# How long does a missing electron last?

Take one electron out of a nearly full state, well below the chemical potential $\mu$. How long does it take for the gap to be refilled, and for the occupation to settle back? Neither time is plotted here, but you can get both from two readings and a division.

The system is a model semiconductor: one parabolic band with its edge at $E=0$, whose electrons emit and absorb phonons of 50 meV. The rates come from the golden rule with round parameters, so our times belong to this model and not to a particular material.

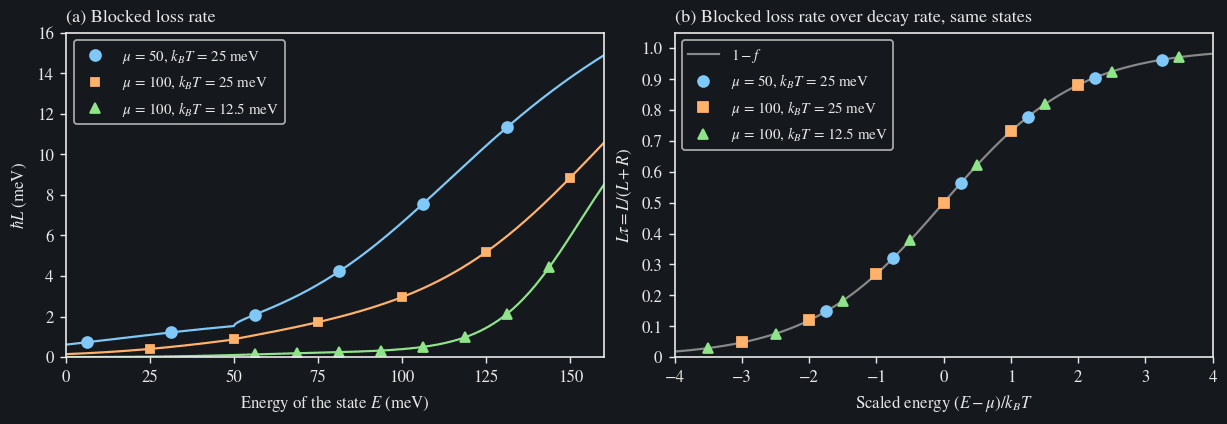

On the left is $\hbar L$. $L$ is the rate at which an electron known to be in the state leaves it, counting only the empty places it can go to. Its partner is $R$, the rate at which the state gets filled when it is empty. If I disturb the occupation of one state and leave all the others alone, the disturbance decays at the sum of the two, $1/\tau=L+R$. An excess leaks out, and it also blocks newcomers.

The right panel shows what fraction of that sum is $L$. All three sets of markers lie on the grey curve $1-f$, with $f$ the equilibrium occupation. That is detailed balance: in equilibrium $fL=(1-f)R$, whatever the temperature or the doping.

So divide left by right:

$$\frac{\hbar}{\tau}=\frac{\hbar L}{L\tau}.$$

Stay with the orange squares, and start at 50 meV. On the left, the square sits a little below 1 meV. With $\mu=100$ and $k_BT=25$ meV, the same state is at $-2$ on the right. Read its height there and divide.

You should have a little over 7 meV. With $\hbar=658$ meV fs, that makes $\tau$ about 90 fs. Now subtract $\hbar L$, and $\hbar R$ is left, between 6 and 7 meV. The gap is refilled in roughly 100 fs. An electron sitting in that same state would stay for about three quarters of a picosecond, because it has so few empty places to go to.

Now do the same division for the squares at 100 and at 150 meV. Before I go on, put your three decay rates in order.

On the left, the orange curve only climbs, and between the first and the last of our squares it grows tenfold. Your decay rates do something else. They go down and then up: $\tau$ is about 90 fs, then 110, then 65. Of the three states, the one at the chemical potential recovers most slowly.

To see why, ask who can exchange electrons with whom. One phonon is 50 meV, so the states at 50 and at 150 both trade with the states at 100, which are half full. From there electrons drop into a gap at 50. Into there an electron at 150 can drop. Half full for the one is half empty for the other, so this exchange contributes equally to both decay rates.

The state at 100 has partners at 50 and at 150. Look at the squares at $-2$ and $+2$ on the right, and remember that the height is the *empty* fraction. The lower partners have little room to receive an electron, and the upper ones have few electrons to send down. Phonon emission, the stronger process, is starved in both directions.

One difference remains: why is 150 faster than 50, if they share the same exchange? Count the other partner. From 150 you can also go up to 200. From 50, the other partner would be at zero, the band edge, where the density of states vanishes. So the state at 50 has only the shared exchange, and your two decay rates differ by just what the states at 200 contribute. Subtract them: a bit under 3 meV, for states that lie beyond the right-hand edge of the left panel.